LAYER-RESOLVED DENSITY OF STATES OF A SEMI-INFINITE CHAIN

System and conventions

A model wiring metal has one s orbital per surface cell in each atomic layer. The wave vector parallel to the surface is fixed. Adjacent layers are coupled by one real hopping t ≠ 0, and all layers, the outermost included, have the same energy, which is the zero of E. The layers n = 1, 2, 3, … then form a chain:

(Hψ)_n = t(ψ_(n−1) + ψ_(n+1)), with ψ_0 = 0.

The Green function is G(z) = (z − H)⁻¹, and g = G_11 belongs to the end site. The density of states on layer n, per spin, is ρ_n(E) = −(1/π) Im G_nn(E + iη) for η → 0⁺. Inside the band, E = 2|t| cos θ with 0 < θ < π. The symbol √ denotes the principal root.

Result

g(z) = [z − S(z)]/(2t²), with S(z) = √(z − 2|t|) · √(z + 2|t|)

ρ_1(E) = √(4t² − E²)/(2πt²) = sin θ/(π|t|)

ρ_n(E) = sin²(nθ)/(π|t| sin θ) = ρ_b(E) [1 − cos(2nθ)]

Here ρ_b = 1/(2π|t| sin θ) is the density of the infinite chain. The end-site density is a semi-ellipse. At fixed E the layer densities oscillate about ρ_b with an amplitude ρ_b that does not depend on n.

WRONG ATTEMPT (the error enters at W2, and W3 to W5 inherit it)

W1. Removing site 1 leaves an identical chain, so g = 1/(z − t²g), or t²g² − zg + 1 = 0.

W2. The solution is taken as g_w = [z − √(z² − 4t²)]/(2t²), with the principal root for every z off the band.

W3. At z = E + iη the radicand has the imaginary part 2Eη, which carries the sign of E. Inside the band the root therefore tends to i sgn(E) √(4t² − E²).

W4. The end-site density comes out as sgn(E) √(4t² − E²)/(2πt²).

W5. For E < 0 the value of g_w is the complex conjugate of g. The layer formula of step 3 below has real coefficients at real E, so every G_nn is conjugated too. The wrong answer is

ρ_n,w(E) = sgn(E) sin²(nθ)/(π|t| sin θ).

Symptom

The answer is negative in the lower half of the band. A density of states cannot be, because Im G_nn(E + iη) = −η Σ_m |G_mn(E + iη)|² ≤ 0.

The total weight fails as well. Replacing E by −E replaces θ by π − θ and leaves sin²(nθ)/sin θ unchanged, so ρ_n,w is odd in E and integrates to 0. One orbital must carry the weight 1.

Faulty line

The fault is W2. For Re z < 0 the principal root of z² − 4t² equals −S(z), so W2 selects [z + S]/(2t²) there. This function grows as z/t², whereas a Green function must decay as 1/z. At z = −4|t| the product zg is 1.07, while zg_w is 14.9.

Mended derivation

1. Choice of root. Since H is t times the sum of two shifts, each of norm at most 1, its norm is at most 2|t|. For |z| > 2|t| the series G_11 = 1/z + H_11/z² + … converges, hence zg → 1 as |z| → ∞. The quadratic in W1 has the roots [z ± S]/(2t²). S is continuous and nonzero off the segment −2|t| ≤ z ≤ 2|t|, because on the real axis below the segment both of its factors change sign together. As S/z → 1 at large |z|, and [z − S]/(2t²) = 2/(z + S), the lower sign gives zg → 1. The two roots never meet off the segment, so continuity keeps the lower sign for every z there.

2. Decay into the solid. Put λ = tg. The quadratic becomes λ + 1/λ = z/t. If |λ| were 1, z would be 2t cos(arg λ), a point of the segment. Since λ → 0 at large |z|, continuity gives |λ| < 1 everywhere off the segment.

3. Layer n. The solution u_m = λ^(−m) − λ^m vanishes at m = 0, and v_m = λ^m decays into the solid. Thus G_mn = u_m v_n/W for m ≤ n and u_n v_m/W for m ≥ n. The equation at m = n fixes

W = t(u_(n+1) v_n − u_n v_(n+1)) = t(1/λ − λ),

so that G_nn = (1 − λ^(2n))/[t(1/λ − λ)].

4. Approach to the band. For z = E + iη and η → 0⁺, √(z − 2|t|) → i√(2|t| − E), while √(z + 2|t|) → √(2|t| + E). Hence S → 2i|t| sin θ for either sign of E, and g → e^(−iθ)/|t|. With λ = sgn(t) e^(−iθ),

G_nn = (1 − e^(−2inθ))/(2i|t| sin θ),

Im G_nn = −sin²(nθ)/(|t| sin θ).

Division by −π gives the stated ρ_n, and n = 1 gives the semi-ellipse.

5. Bulk value. In the infinite chain E = 2t cos k, and the fraction of wave numbers k with energy below E is 1 − θ/π. Its derivative with respect to E is ρ_b = 1/(2π|t| sin θ). The identity 2 sin²(nθ) = 1 − cos(2nθ) then gives the second form of ρ_n.

E/|t| runs across the band, stopping just short of the edges where ρ_b diverges, and the curves show |t|ρ_n for the first three layers and |t|ρ_b, at the fixed parallel wave vector. The end layer has a single hump, while layers 2 and 3 have two and three humps separated by zeros. Each layer density oscillates about ρ_b, between 0 and 2ρ_b, and none is negative.

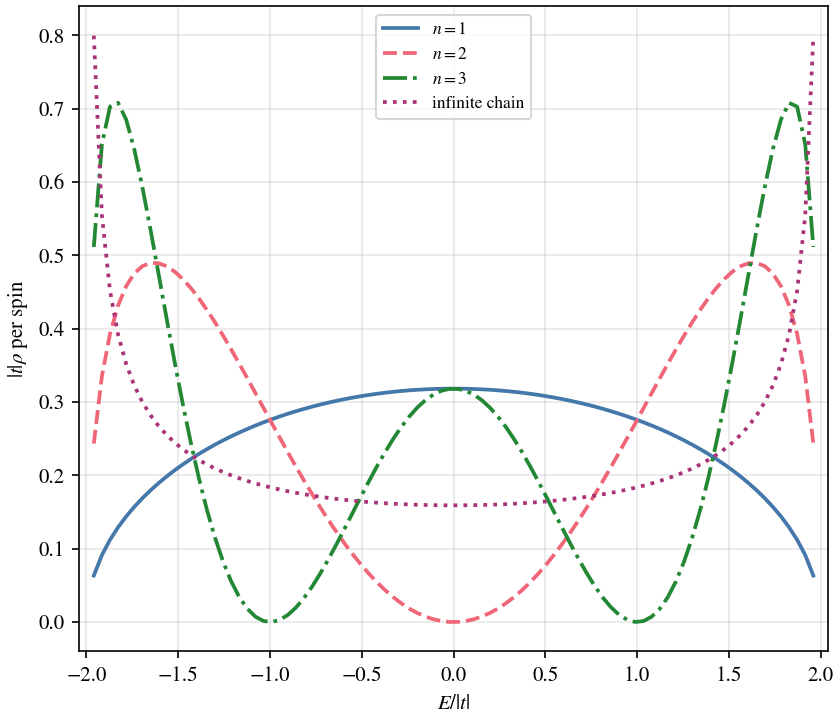

Size of the error in the model wiring metal

At zero temperature, the occupation of layer n per spin, at the fixed parallel wave vector, is the integral of ρ_n from −2|t| to the Fermi energy E_F = 2|t| cos θ_F. With dE = −2|t| sin θ dθ,

N_n = 1 − θ_F/π + sin(2nθ_F)/(2πn).

For E_F = 0 this equals 1/2 on every layer. The wrong density reverses the sign of that half. For 0 ≤ E_F < 2|t| it therefore gives

N_n,w = N_n − 1.

The error is −1 electron per spin on every layer, or −2 for both spins, whatever the value of t. Since N_n < 1 for such E_F, the wrong occupation is negative.

Take an assumed hopping t = −1.1 eV and an assumed Fermi energy E_F = 0.6 eV. The densities below are taken at E = −E_F, in the half of the band where the signs differ, and are in 1/eV.

n | ρ_n | ρ_n,w | N_n | N_n,w
1 | 0.278 | -0.278 | 0.671 | -0.329
2 | 0.083 | -0.083 | 0.517 | -0.483
3 | 0.137 | -0.137 | 0.641 | -0.359
4 | 0.240 | -0.240 | 0.556 | -0.444

The bulk density at this energy is 0.150 per eV, and the bulk occupation is 0.588 per spin. On the end layer the density is wrong by -0.557 per eV, which is −2 times its correct value.